# Gaspari–Gyorffy formula: from the rigid muffin tin to phase shifts

## 1. What I want and what I assume

I want the electronic factor $\eta$ (the Hopfield parameter) of an elemental metal with one atom per primitive cell, written in terms of phase shifts and densities of states at the Fermi level.

**Conventions.** The label $k$ stands for wavevector and band, for one spin direction. There are $N_c$ cells, and each Bloch state $\psi_k$ is normalised to 1 in one cell. The density of states per atom and spin is

$$N=\frac1{N_c}\sum_k\delta(E_F-\varepsilon_k).$$

With $\mathbf I_{kk'}=\int\psi_k^*\,(\nabla v)\,\psi_{k'}\,d^3r$ for one atom at the origin, I define

$$\eta=\frac1N\,\frac1{N_c^2}\sum_{kk'}|\mathbf I_{kk'}|^2\,\delta(E_F-\varepsilon_k)\,\delta(E_F-\varepsilon_{k'}),\qquad(1)$$

where $|\mathbf I|^2$ is the sum over the three Cartesian components.

**Premises.**

1. *Rigid muffin tin.* The potential around each atom is a local, spherical $v(r)$ that vanishes beyond a radius $S$. The spheres do not overlap. When the atom moves by $\mathbf u$, $v$ moves with it unchanged, so the potential changes by $-\mathbf u\cdot\nabla v$ to first order.
2. *No spin–orbit coupling.* The radial equation is the Schrödinger equation with mass $m$.
3. *Energy zero.* Energies count from the flat potential between the spheres, and $E_F>0$. Hence $\kappa^2=2mE_F/\hbar^2$ is positive.
4. *Spherical averaging.* The density matrix of the Fermi-level states inside a sphere is diagonal in $l$ and $m$ and does not depend on $m$.

## 2. Expansion inside the sphere

At the Fermi energy I expand

$$\psi_k(\mathbf r)=\sum_{lm}a_{lm}(k)\,R_l(r)\,Y_{lm}(\hat{\mathbf r}),\qquad r<S .$$

The real, regular radial function $R_l$ is fixed in amplitude by its continuation into a region of zero potential:

$$R_l(r)=\cos\delta_l\,j_l(\kappa r)-\sin\delta_l\,y_l(\kappa r),\qquad r\ge S,\qquad(2)$$

where $j_l$ and $y_l$ are the spherical Bessel functions of the first and second kind. For large $r$ this tends to $\sin(\kappa r-l\pi/2+\delta_l)/(\kappa r)$.

Let $n_l=\int_0^S r^2R_l^2\,dr$, and let $N_l$ be the part of $N$ with angular momentum $l$ inside the sphere. Premise 4 then reads

$$\frac1{N_c}\sum_k a_{lm}(k)\,a^*_{l'm'}(k)\,\delta(E_F-\varepsilon_k)=\delta_{ll'}\delta_{mm'}\,\frac{N_l}{(2l+1)\,n_l}.$$

The prefactor follows because the sum over the $2l+1$ values of $m$, multiplied by $n_l$, must return $N_l$.

Since $\nabla v=\hat{\mathbf r}\,v'(r)$, each matrix element splits into an angular and a radial factor. I insert the expansion into (1). The sums over $k$ and $k'$ each give one density matrix, and the cross terms drop out:

$$\eta=\frac1N\sum_{ll'}\frac{N_lN_{l'}}{(2l+1)(2l'+1)n_ln_{l'}}\,M_{ll'}^2\,A_{ll'},\qquad(3)$$

$$M_{ll'}=\int_0^S r^2R_l\,v'\,R_{l'}\,dr,\qquad A_{ll'}=\sum_{mm'}|\langle lm|\hat{\mathbf r}|l'm'\rangle|^2 .$$

## 3. Angular factor

I write the square as a double integral over $\hat{\mathbf r}$ and $\hat{\mathbf r}'$ and use the addition theorem for the sums over $m$ and $m'$. The integrand depends on $t=\hat{\mathbf r}\cdot\hat{\mathbf r}'$ alone, so the remaining angles give $8\pi^2$:

$$A_{ll'}=\frac{(2l+1)(2l'+1)}{2}\int_{-1}^{1}t\,P_l(t)\,P_{l'}(t)\,dt .$$

Now $(2l+1)\,tP_l=(l+1)P_{l+1}+lP_{l-1}$, and $\int_{-1}^1P_l^2\,dt=2/(2l+1)$. By orthogonality

$$A_{l,l+1}=l+1,\qquad A_{l,l-1}=l,\qquad A_{ll'}=0\ \text{otherwise}.$$

So the gradient $\nabla v$ couples $l$ to $l\pm1$ alone. The ordered pairs $(l,l+1)$ and $(l+1,l)$ each contribute $l+1$, and together they give the weight $2(l+1)$.

## 4. Radial factor

This is the step that turns the potential gradient into phase shifts. I set

$$f=rR_l,\quad g=rR_{l+1},\quad p=l+1,\quad W(r)=\frac{2m}{\hbar^2}v(r)-\kappa^2 .$$

The radial equations are

$$f''=\Big[\frac{p(p-1)}{r^2}+W\Big]f,\qquad g''=\Big[\frac{p(p+1)}{r^2}+W\Big]g .$$

I define $A=f'-pf/r$ and $B=g'+pg/r$. Differentiating and inserting the radial equations gives

$$A'=Wf+\frac{p^2f}{r^2}-\frac{pf'}{r}=Wf-\frac pr A,\qquad B'=Wg+\frac{p^2g}{r^2}+\frac{pg'}{r}=Wg+\frac pr B .$$

In $(AB)'$ the terms with $p/r$ cancel, which leaves $W(fB+gA)$. In $fB+gA$ the terms with $p$ cancel as well, so

$$(AB)'=W(fg'+f'g)=W(fg)' .$$

The combination $Q=Wfg-AB$ therefore obeys

$$Q'=W'fg .\qquad(4)$$

*At the origin.* I take $v$ to be no more singular than $1/r$. With $f\sim r^{l+1}$ and $g\sim r^{l+2}$, both $Wfg$ and $AB$ vanish at $r=0$, so $Q(0)=0$.

*Outside.* Beyond $S$ we have $W'=0$, so $Q$ is constant and can be read off at large $r$. With $\theta=\kappa r-l\pi/2$,

$$f\to\frac{\sin(\theta+\delta_l)}{\kappa},\quad f'\to\cos(\theta+\delta_l),\quad g\to-\frac{\cos(\theta+\delta_{l+1})}{\kappa},\quad g'\to\sin(\theta+\delta_{l+1}).$$

The terms with $p/r$ vanish in this limit, and $W=-\kappa^2$, so

$$Q\to\sin(\theta+\delta_l)\cos(\theta+\delta_{l+1})-\cos(\theta+\delta_l)\sin(\theta+\delta_{l+1})=\sin(\delta_l-\delta_{l+1}).$$

Integrating (4) from the origin to beyond the sphere gives

$$M_{l,l+1}=\frac{\hbar^2}{2m}\,\sin(\delta_l-\delta_{l+1}).\qquad(5)$$

## 5. Single-scatterer density of states

I still have to replace $n_l$. I place one muffin tin at the centre of a large empty sphere of radius $L$ with a hard wall. For large $L$ the wall condition is $\kappa L-l\pi/2+\delta_l=n\pi$ with integer $n$, so each $(l,m)$ has $L/\pi$ states per unit $\kappa$ to leading order in $L$.

The squared norm of $R_l$ in the large sphere is $L/(2\kappa^2)$ to the same order. A normalised state therefore has the weight $2\kappa^2n_l/L$ inside $S$. With $d\kappa/dE=m/(\hbar^2\kappa)$, the factor $L$ cancels. As $L\to\infty$, the density per spin inside $S$, summed over $m$, is

$$N_l^{(1)}=(2l+1)\,\frac{2m\kappa}{\pi\hbar^2}\,n_l .\qquad(6)$$

The factor $2l+1$ is part of my definition of $N_l^{(1)}$, and the radius $S$ is the same as for $N_l$.

I check the prefactor with $v=0$. Then $R_l=j_l$, and $\sum_l(2l+1)j_l^2=1$ gives $\sum_lN_l^{(1)}=2m\kappa S^3/(3\pi\hbar^2)$. This equals the free-electron density $m\kappa/(2\pi^2\hbar^2)$ per volume and spin times $4\pi S^3/3$.

## 6. Result

From (6), $1/[(2l+1)n_l]=2m\kappa/(\pi\hbar^2N_l^{(1)})$. I insert this for $l$ and $l+1$ into (3), together with (5) and the weight $2(l+1)$. The constants combine to

$$\Big(\frac{\hbar^2}{2m}\Big)^2\Big(\frac{2m\kappa}{\pi\hbar^2}\Big)^2=\frac{\kappa^2}{\pi^2},$$

and so

$$\boxed{\;\eta=\frac{\kappa^2}{\pi^2N}\sum_{l\ge0}2(l+1)\,\sin^2(\delta_{l+1}-\delta_l)\,\frac{N_l\,N_{l+1}}{N_l^{(1)}N_{l+1}^{(1)}}\;}\qquad(7)$$

All densities are per spin, and $N$, $N_l$ refer to one atom. The ratios $N_l/N_l^{(1)}$ are pure numbers, so $\eta$ has the unit of $\kappa^2/N$, an energy per length squared. The result holds under premises 1 to 4.

## 7. Illustration: a model metal with a dominant d–f term

I take a model d-dominated metal to stand in for Nb. Its parameters are assumed, so the numbers below belong to the model and are not values for Nb.

The muffin tin is a square well, $v=-V_0$ for $r<S$ and zero outside, with assumed $V_0=$ 26 eV and $S=$ 1.4 Å. The Fermi energy is assumed to be $E_F=$ 9 eV, which gives $\kappa=$ 1.54 Å⁻¹. The total density is assumed to be $N=$ 0.7 eV⁻¹ per atom and spin. The assumed $N_l$ stand in the table, and I set $N_l=0$ for $l>3$. The part of $N$ not covered by the $N_l$ lies between the spheres.

**Phase shifts.** Inside the well $R_l\propto j_l(qr)$ with $q^2=2m(E_F+V_0)/\hbar^2$. Matching value and slope to (2) at $S$, with $w_l'(x)=(l/x)w_l-w_{l+1}$ for $w=j,y$, gives

$$\tan\delta_l=\frac{q\,j_{l+1}(qS)\,j_l(\kappa S)-\kappa\,j_l(qS)\,j_{l+1}(\kappa S)}{q\,j_{l+1}(qS)\,y_l(\kappa S)-\kappa\,j_l(qS)\,y_{l+1}(\kappa S)} .$$

I take $\delta_l$ between $-\pi/2$ and $\pi/2$. A shift by $\pi$ changes the sign of $R_l$ and leaves (7) as it is.

**Single-scatterer densities.** These follow from (6) with

$$n_l=S^3\,\frac{R_l(S)^2}{j_l(qS)^2}\int_0^1t^2\,j_l(qSt)^2\,dt .$$

| $l$ | $\delta_l$ (rad) | $N_l$ (eV⁻¹, assumed) | $N_l^{(1)}$ (eV⁻¹) | $N_l/N_l^{(1)}$ |
|---|---|---|---|---|
| 0 (s) | −1.37 | 0.02 | 0.0217 | 0.924 |
| 1 (p) | −1.12 | 0.06 | 0.0273 | 2.20 |
| 2 (d) | 1.53 | 0.55 | 0.282 | 1.95 |
| 3 (f) | 0.0365 | 0.01 | 0.00622 | 1.61 |

**Check of (5) for the step.** For $r<S$, $W'=0$ and hence $Q=0$. At $S$ the functions $f,g,f',g'$ are continuous, so $Q$ jumps by the jump of $W$ times $fg$:

$$\frac{2mV_0}{\hbar^2}\,S^2R_l(S)R_{l+1}(S)=\sin(\delta_l-\delta_{l+1}).$$

For the d–f pair the left side is 0.9971 and the right side is 0.9971.

**Sum.** The terms of the sum in (7) are

| channel | weight $2(l+1)$ | $\sin^2(\delta_{l+1}-\delta_l)$ | term |
|---|---|---|---|
| s–p | 2 | 0.0579 | 0.236 |
| p–d | 4 | 0.219 | 3.76 |
| d–f | 6 | 0.994 | 18.7 |

The d–f term exceeds the other two together and makes up 82.4 % of the sum. It is the largest although $N_f$ is the smallest of the four partial densities: $N_f$ enters divided by $N_f^{(1)}$, which is itself the smallest of the four single-scatterer densities.

The plot below shows the phase-shift factor $\sin^2(\delta_{l+1}-\delta_l)$ of each channel against the Fermi energy, for the same well with $V_0=$ 26 eV and $S=$ 1.4 Å. The p–d factor passes through its maximum below the assumed $E_F=$ 9 eV and then falls, while the d–f factor rises steeply and is already close to 1 at this energy.

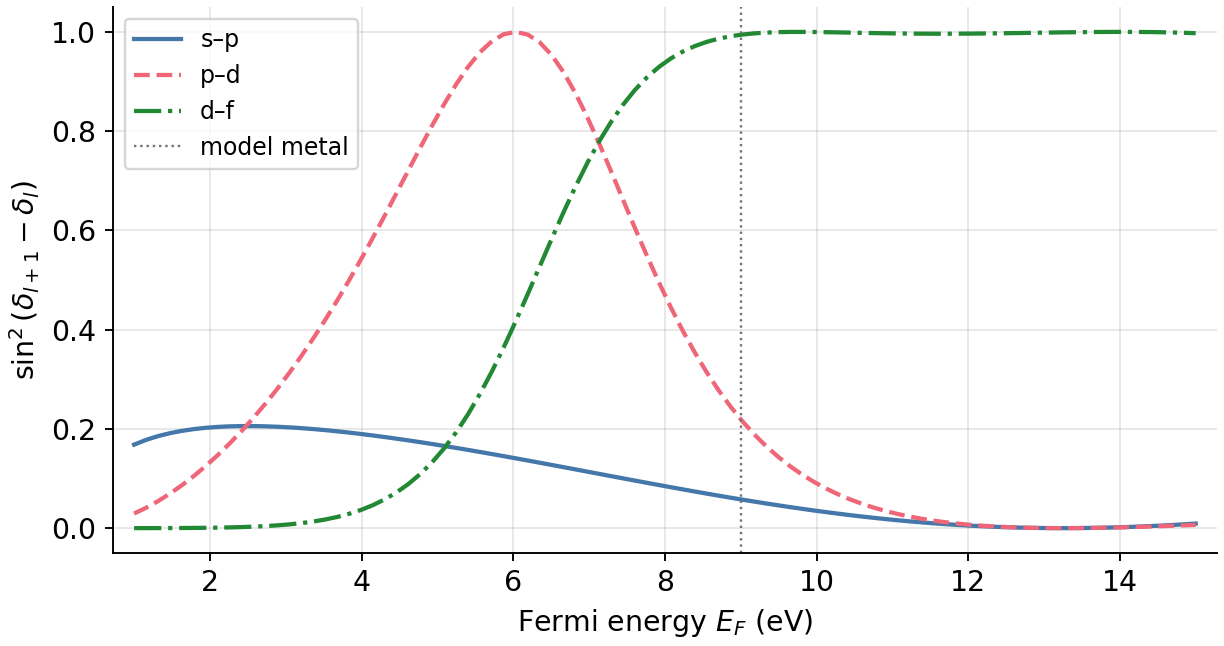

With the prefactor $\kappa^2/(\pi^2N)=$ 0.342 eV/Å², the model metal has

$$\eta=\ $$ 7.76 eV/Å².